Dear colleague,

Your steam series yields both growth constants from one straight line, with no time shift among the fit parameters. Let every run start at t = 0 from the same known oxide thickness xi, and let x be the thickness after the time t. The line is

x + xi = B t/(x − xi) − A.

Its slope is B and its intercept is −A. I derive it below from the transport model, then show how thickness errors enter the plot and how to weight the points.

1. Premises and conventions

(a) The oxide is a flat layer on silicon. One oxidant, water, crosses it and reacts at the inner interface. Temperature and steam pressure stay constant during a run and are the same in all runs.

(b) Growth is quasi-steady: at each instant the same flux F, in molecules per area and time, enters the oxide, crosses it and is consumed at the silicon. Storage of oxidant in the oxide is neglected.

(c) All concentrations refer to the oxide. C* is the concentration in equilibrium with the bulk gas, C0 the concentration just inside the outer surface, and Ci the concentration at the silicon interface. Entry from the gas, diffusion and reaction obey

F = h (C* − C0),
F = D (C0 − Ci)/x,
F = k Ci.

Here h is the gas-transfer coefficient, D the diffusivity and k the rate constant of a first-order, irreversible reaction. All three are positive and independent of x and t.

(d) N1 is the number of oxidant molecules taken up per volume of oxide formed. For Si + 2 H2O → SiO2 + 2 H2 it is twice the number of SiO2 units per volume. It is constant.

(e) These premises hold from the thickness xi upward. How the oxide of thickness xi was formed does not enter.

2. From the fluxes to the growth rate

The reaction law gives Ci = F/k. Inserting this in the diffusion law gives

C0 = Ci + F x/D = F/k + F x/D.

The entry law gives C* = C0 + F/h. Therefore

C* = F (1/h + 1/k + x/D),
F = C*/(1/h + 1/k + x/D).

During dt an area takes up F dt molecules per unit area, and these form the thickness dx = F dt/N1. Hence

dx/dt = (C*/N1)/(1/h + 1/k + x/D).

Multiply numerator and denominator by 2D and define

A = 2D (1/h + 1/k),
B = 2D C*/N1.

The growth rate becomes

dx/dt = B/(A + 2x).

A is a length, and B is a length squared per time. Both are positive, so the thickness increases throughout the run.

3. From the growth rate to the straight line

Separate the variables and integrate from the start of the run, where the thickness is xi, to the time t, where it is x. With z as the integration variable,

∫ from xi to x of (A + 2z) dz = B t.

The integral on the left is elementary:

x² − xi² + A (x − xi) = B t.

Since x² − xi² = (x − xi)(x + xi), the left side has the common factor x − xi:

(x − xi)(x + xi + A) = B t.

For t > 0 the thickness has grown, so x − xi > 0 and division by it is allowed:

x + xi + A = B t/(x − xi).

Subtracting A gives the stated line. For plotting, define

u = t/(x − xi),
y = x + xi,

so that

y = B u − A.

The abscissa u is the inverse of the mean growth rate during the run. Both u and y follow from measured quantities before A or B is known.

The line also determines the two constants uniquely. From u = (x + xi + A)/B, two runs with different final thicknesses have different u. For runs 1 and 2,

B = (x2 − x1)/(u2 − u1),
A = B u1 − x1 − xi.

A third run with another final thickness then tests the straightness.

4. Where the time shift went

The same growth law can be written as

x² + A x = B (t + τ),
τ = xi (xi + A)/B.

Thus τ is fixed by xi, A and B. It is no third constant of the run. Taking the difference between the law at time t and the law at t = 0 removes it, and this is the difference that the integral in section 3 produces.

If one instead plots x against t/x, division of the shifted law by x gives

x = B t/x − A + xi (xi + A)/x.

The last term varies with x. For xi > 0 it bends that plot, while y against u stays straight.

The growth rate depends on x and contains no explicit time. The clock may therefore be restarted at any thickness inside the regime of premise (e). If the law begins to hold at some thickness above that of the nearly bare wafer, take a known thickness inside the regime as xi and count t from the moment it is reached.

5. How errors enter the plot

A thickness reading enters both coordinates, so its error moves a point along both axes. To combine the two displacements, define the vertical residual

r = x + xi − B t/(x − xi) + A.

It vanishes for data that obey the law. Differentiate with respect to x at fixed t and xi:

∂r/∂x = 1 + B t/(x − xi)².

On the line, B t/(x − xi) = x + xi + A. Therefore

∂r/∂x = 1 + (x + xi + A)/(x − xi) = (2x + A)/(x − xi).

Call this factor g. To first order, a reading that is too large by δ has the residual r = g δ. Read in the other direction, r/g is the thickness misfit to first order. Since

g = 2 + (A + 2xi)/(x − xi),

g falls as x grows, and a given thickness error moves the thin-oxide points farther from the line.

If the readings have independent errors of equal standard deviation, while t and xi are known, the standard deviation of r is proportional to g to first order. The inverse-variance weight is then, up to a common factor,

w = 1/g² = ((x − xi)/(2x + A))².

With this weight, the sum of w r² is to first order the sum of squared thickness misfits.

Errors in the starting condition have a different signature. The corresponding derivatives on the line are

∂r/∂xi = 1 − (x + xi + A)/(x − xi) = −(A + 2xi)/(x − xi),
∂r/∂t = −B/(x − xi).

A common error in xi and a common error in the clock both give, to first order, a residual proportional to 1/(x − xi). As a function of x this is strictly convex for x > xi, whereas u is linear in x on the unperturbed line. A straight line can match a strictly convex function at no more than two points. With three or more different final thicknesses, changes in A and B therefore cannot absorb such an error at first order. The shift-free plot dispenses with fitting τ, but it still needs a correct pair of starting thickness and starting time.

6. Least squares for several runs

Number the runs by j and minimise

Q = Σ wj (yj − B uj + A)²

with the weights held fixed. Let ū = Σ wj uj/Σ wj and ȳ = Σ wj yj/Σ wj. Setting the derivative with respect to A to zero gives

Σ wj (yj − B uj + A) = 0,
A = B ū − ȳ.

Setting the derivative with respect to B to zero and inserting this A gives

Σ wj uj [(yj − ȳ) − B (uj − ū)] = 0.

The weighted sum of the bracket alone vanishes by the definitions of ū and ȳ. One may therefore replace the factor uj by uj − ū, which yields

B = Σ wj (uj − ū)(yj − ȳ) / Σ wj (uj − ū)².

The denominator is positive when the weights are positive and at least two uj differ. Q is then a strictly convex quadratic function of A and B, so the stationary point is its minimum.

The weights contain A. I resolve this in two passes: the first uses equal weights and gives a preliminary value A0; the second uses w = ((x − xi)/(2x + A0))².

7. A steam series at 920 °C

Take a model series on nearly bare silicon, with a starting oxide of xi = 2 nm and the growth law holding from there. The five thickness readings are made up for this illustration. Each belongs to a separate run from the same xi:

Run 1: t = 900 s, x = 87 nm
Run 2: t = 1800 s, x = 154 nm
Run 3: t = 3600 s, x = 264 nm
Run 4: t = 7200 s, x = 430 nm
Run 5: t = 14400 s, x = 680 nm

The plotted coordinates u = t/(x − xi) and y = x + xi are:

Run 1: u = 10.59 s/nm, y = 89 nm
Run 2: u = 11.84 s/nm, y = 156 nm
Run 3: u = 13.74 s/nm, y = 266 nm
Run 4: u = 16.82 s/nm, y = 432 nm
Run 5: u = 21.24 s/nm, y = 682 nm

The pass with equal weights gives a slope of 55.7 nm²/s and A0 = 501 nm. With the weights calculated from A0, the weighted means are ū = 17.14 s/nm and ȳ = 452.9 nm. The second pass gives

B = 55.7 nm²/s,
A = 503 nm.

Their ratio, the growth rate extrapolated to zero thickness, is B/A = 0.111 nm/s.

To compare the result with the readings, solve the quadratic growth law for its positive thickness:

x(t) = −A/2 + √[(xi + A/2)² + B t].

For the five times this gives 86.8, 154.2, 263.3, 430.9 and 679.7 nm. Each reading lies within 1 nm of its calculated thickness.

The second pass of the fit is drawn here as the line y = B u − A, together with the five measured points (u, y), all for xi = 2 nm and 920 °C. The points follow the line closely from the thinnest oxide to the thickest, and its slope is B.

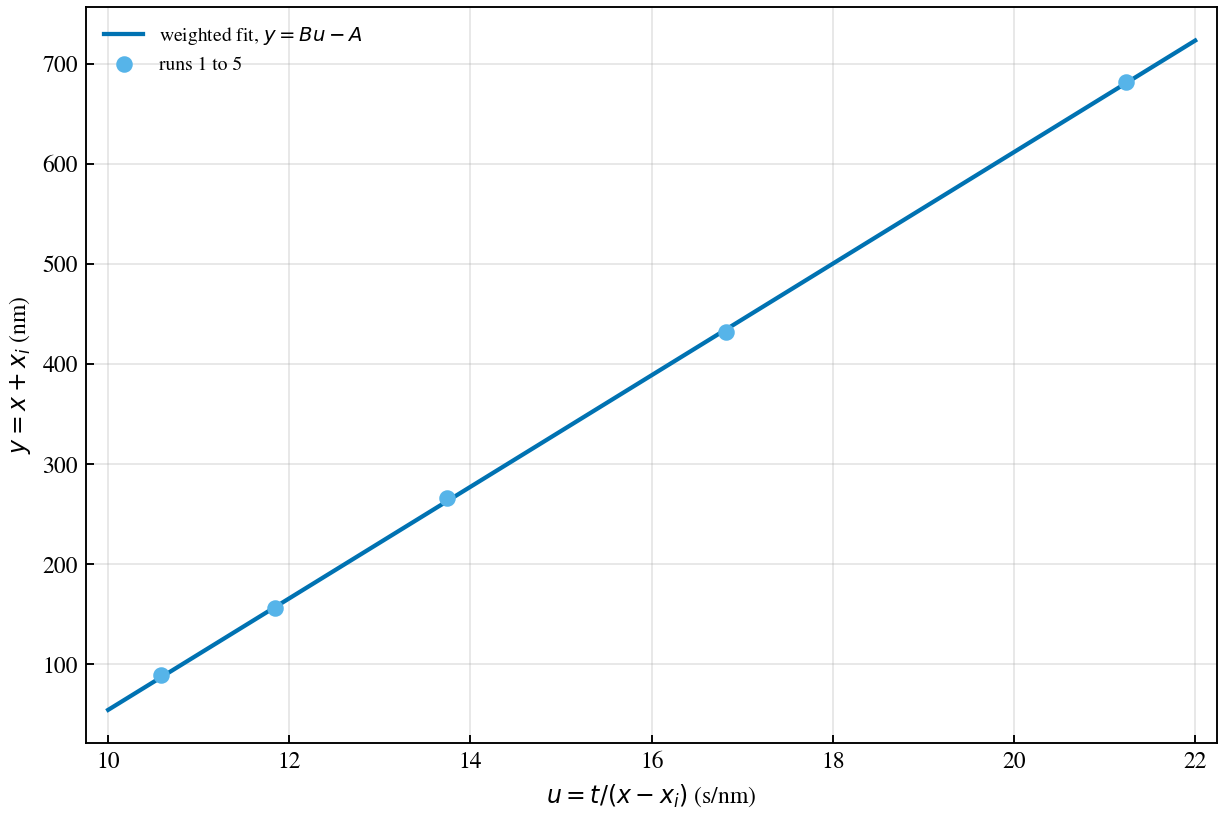

The time shift now follows without having been fitted: τ = xi (xi + A)/B = 18.1 s. In the plot of x against t/x, the extra term xi (xi + A)/x would be 11.6 nm for run 1 and 1.48 nm for run 5. The coordinates u and y remove this thickness-dependent displacement. The values of A and B found here belong to the made-up series; your own readings enter the same formulas in their place.